**How does ¹¹⁵In NQR relaxation respond when a nodal superconductor is changed?**

**Question**

I take ¹¹⁵In NQR in CeCoIn5 as the setting for a clean model superconductor. The model has a cylindrical Fermi surface and a spin-singlet gap Δ(φ) = Δ₀ cos 2φ. All its parameters are assumed and are not values for the compound: Δ₀ = 0.6 meV, and a normal-state product (T₁T)ₙ = 0.01 s K that does not depend on temperature. The starting temperature is 0.1 K.

I then consider five separate changes to this starting model:

1. cool to 0.05 K;
2. raise Δ₀ to an assumed 0.72 meV;
3. keep the maximum gap but flatten the gap near its nodes;
4. keep |Δ(φ)| but remove its sign changes;
5. replace the line nodes by linear point nodes, which here also means a spherical Fermi surface and a spin-triplet gap.

Which way does T₁ move each time, and by how much? Does the electronic specific heat move with it?

**Answer**

Two facts decide all five cases. The specific heat contains the density of states once, whereas the relaxation rate contains it squared. The relaxation rate also contains an average of the gap that is sensitive to its sign.

**Premises and conventions**

There is no applied field and no impurity scattering. Quasiparticles are the sole relaxation channel, and the hyperfine coupling is local and independent of momentum. The NQR quantum is taken to zero relative to kT, where k is Boltzmann's constant. The gap amplitude does not vary with temperature in the range considered. N₀ is the normal density of states per spin, and it stays fixed in every change. Energies E are measured from the Fermi level, f is the Fermi function, and

x = E/Δ₀, t = kT/Δ₀.

At the start, t = 0.0144. The numerical responses below use the leading term for small t.

**The density of states**

With ⟨…⟩ denoting the average over the Fermi surface,

N(E)/N₀ = ⟨Re |E|/√(E² − |Δ|²)⟩.

For Δ₀ cos 2φ, set θ = 2φ. By symmetry it is enough to average over 0 < θ < π/2. For 0 < x < 1, the directions with cos θ < x contribute. The substitution cos θ = xu gives

N(E)/N₀ = (2/π) x ∫₀¹ du / √[(1 − u²)(1 − x²u²)] = (2/π) x K(x),

where K is the complete elliptic integral of the first kind and its argument x is the modulus. Since K(0) = π/2, the low-energy limit is N(E)/N₀ → E/Δ₀.

**From states to specific heat and T₁**

For a fixed gap, the quasiparticle entropy gives

C = (2/T) ∫ N(E) E² (−∂f/∂E) dE,

with the integral running over all positive and negative E. The normal state gives γT with γ = 2π²k²N₀/3.

For relaxation, the golden rule gives a rate proportional to ∫ (N² + M²) f(1 − f) dE. For a real singlet gap and E > 0, the second function is

M(E)/N₀ = ⟨Re Δ/√(E² − Δ²)⟩.

Because f(1 − f) = kT(−∂f/∂E), division by the normal-state rate at the same temperature gives

r ≡ (T₁T)ₙ/(T₁T)ₛ = ∫ [(N/N₀)² + (M/N₀)²] (−∂f/∂E) dE.

For cos 2φ, positive and negative lobes cancel in the average, so M = 0.

The thermal integrals have the form

Jₙ = ∫ |z|ⁿ (−df/dz) dz, with z = E/kT.

Integration by parts and the expansion of f in powers of e^(−z) give, for n ≥ 2, Jₙ = 2 n! (1 − 2^(1−n)) ζ(n). Hence J₂ = π²/3, J₃ = 9ζ(3) and J₄ = 7π⁴/15.

Inserting N/N₀ = |E|/Δ₀ gives the two reference laws:

C/(γT) = (3/π²) J₃ t = (27ζ(3)/π²) t,

r = J₂ t² = (π²/3) t².

Thus C ∝ T² and 1/T₁ ∝ T³. At the start, C/(γT) = 0.0472, r = 6.79 × 10⁻⁴, and

T₁ = (T₁T)ₙ/(T r) = 147 s.

The next term in K(x) multiplies r by 1 + (7π²/10)t². At the starting temperature this is a relative correction of 0.14 percent.

**Change 1: cool the sample**

*Reasoning.* Cooling narrows the thermal window around E = 0, and the states inside that window become sparser as well. Relaxation needs an initial and a final state, so it feels the loss of states twice. T₁ must lengthen by more than it would in the normal state, where halving T doubles T₁.

*Calculation.* The temperature is halved. Since 1/T₁ ∝ T³, T₁ grows by a factor of 8, to 1180 s. Since C ∝ T², the specific heat falls to one quarter. One factor of 2 in T₁ comes from the thermal window, and the other factor of 4 comes from N².

**Change 2: raise the whole gap**

*Reasoning.* A larger Δ₀ makes the gap rise more steeply away from each node. Fewer directions then have excitations at a given low energy. Both C and 1/T₁ fall, and 1/T₁ falls by the larger factor.

*Calculation.* At fixed temperature, C scales as 1/Δ₀ and 1/T₁ as 1/Δ₀². The specific heat is multiplied by 0.833, and the relaxation rate by 0.694. T₁ lengthens to 212 s.

**Change 3: flatten the gap at its nodes**

*Reasoning.* Low-energy excitations sit near the nodes, so the slope there matters and the maximum gap does not enter separately. A flatter node leaves a wider range of angles with a small gap. Both C and 1/T₁ rise, although the maximum gap has not moved.

*Calculation.* Take

Δ(φ) = Δ₀[(1 − b) cos 2φ + b cos 6φ],

with an assumed b = 0.1. Writing c = cos 2φ and using cos 6φ = 4c³ − 3c turns this into

Δ = Δ₀[(1 − 4b)c + 4bc³].

For 0 < b < 1/4 this function increases with c. Its maximum is therefore still Δ₀, and its zeros are still at c = 0. Near those zeros, Δ ≈ (1 − 4b)Δ₀c. The low-energy calculation is the earlier one with Δ₀ replaced by (1 − 4b)Δ₀:

N(E)/N₀ → E/[(1 − 4b)Δ₀].

Both harmonics change sign under a rotation by 90°, so M remains zero. The specific heat is multiplied by 1/(1 − 4b) = 1.67, and the relaxation rate by 1/(1 − 4b)² = 2.78. T₁ shortens to 53.0 s.

**Change 4: remove the sign changes**

*Reasoning.* Replace Δ₀ cos 2φ by Δ₀|cos 2φ|. The excitation energies depend on |Δ|, so N(E) and C stay the same. In the relaxation rate, however, the lobes no longer cancel in M. The added M² is positive, so 1/T₁ rises and T₁ shortens.

*Calculation.* The substitution used for N now gives

M(E)/N₀ = (2/π) x ∫₀¹ u du / √[(1 − u²)(1 − x²u²)] = (2/π) artanh x → (2/π)x.

At low energy, N² + M² is therefore larger than N² by the factor 1 + 4/π². It follows that

r = (π²/3)(1 + 4/π²) t².

The relaxation rate is multiplied by 1.41, and T₁ becomes 105 s. The exponent is unchanged: 1/T₁ ∝ T³ with or without the sign changes. The sign enters the prefactor.

**Change 5: turn line nodes into point nodes**

*Reasoning.* On a three-dimensional Fermi surface, a line node leaves a strip whose width is proportional to E. A linear point node leaves a patch whose area is proportional to E². At low energy the patch holds fewer states, so both C and 1/T₁ fall. Their temperature exponents also increase.

*Calculation.* Use a spherical Fermi surface and a unitary spin-triplet gap with a fixed spin direction and orbital part Δ₀ sin ϑ e^(iφ), where ϑ is the polar angle. The orbital part is odd under inversion, so its anomalous average vanishes and r contains N² alone. With μ = cos ϑ and 0 < x < 1,

N(E)/N₀ = ∫ x dμ / √(x² − 1 + μ²) = x artanh x → x²,

where μ runs from √(1 − x²) to 1. Therefore

C/(γT) = (3/π²) J₄ t² = (7π²/5) t²,

r = J₄ t⁴ = (7π⁴/15) t⁴.

These are the laws C ∝ T³ and 1/T₁ ∝ T⁵. Relative to the original line-node model at the starting temperature, the specific heat is multiplied by 0.0603 and the relaxation rate by 0.00285. T₁ lengthens to 5.17 × 10⁴ s. Halving the temperature in this new state would lengthen T₁ by a further factor of 32.

How does T₁ vary with temperature in the starting model and after each change to the gap? The plot shows the leading low-temperature laws with (T₁T)ₙ = 0.01 s K and Δ₀ = 0.6 meV, except that the larger gap has Δ₀ = 0.72 meV; the flatter nodes have b = 0.1. The four line-node curves are parallel, so these changes only shift T₁ by a constant factor, whereas the point-node curve lies far above them and rises more steeply on cooling.

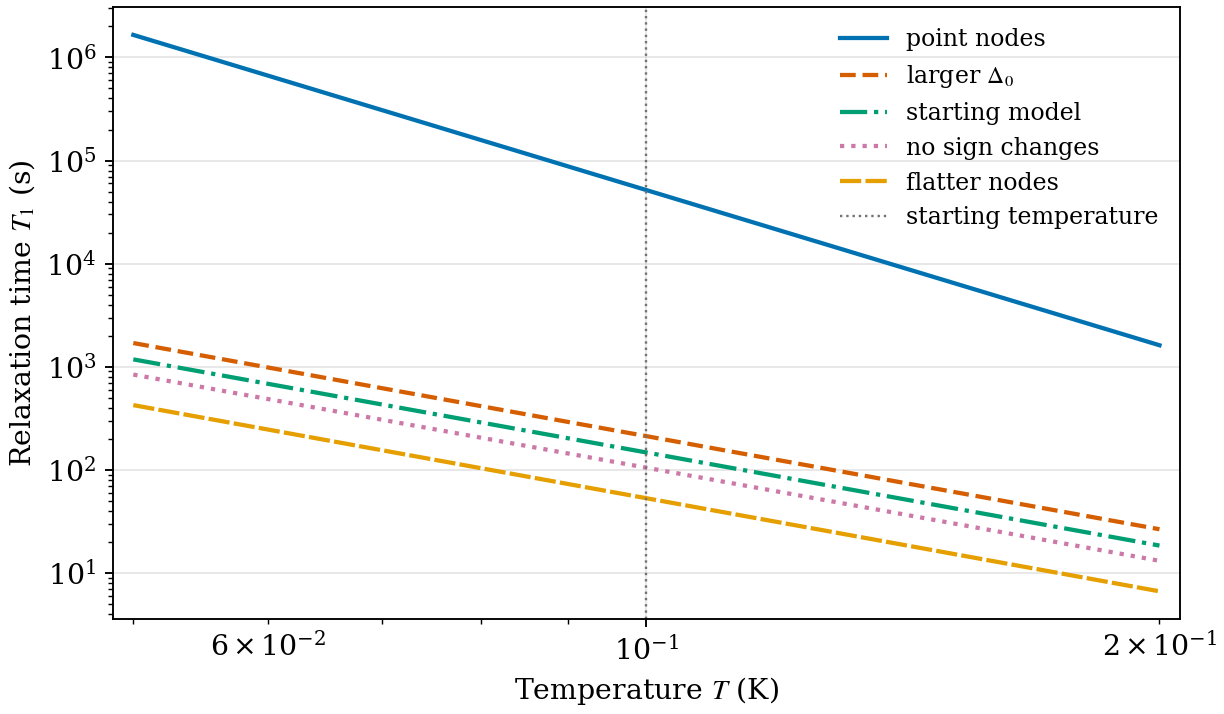

**Telling the changes apart**

Changes 3 and 4 both shorten T₁ and both keep 1/T₁ ∝ T³. The specific heat separates them: it rises in change 3 and stays fixed in change 4. The combination

Q = r / [C/(γT)]²

expresses this without needing Δ₀ or the nodal slope. For line nodes with sign changes,

Q = π⁶/[3⁷ ζ(3)²] = 0.304.

Changes 1, 2 and 3 leave Q at this value, because r and [C/(γT)]² scale together. Removing the sign changes multiplies Q by 1 + 4/π², which gives 0.428. The point-node model gives Q = 5/21 = 0.238. Within these premises, Q responds to the sign structure and the node type, while the gap scale drops out.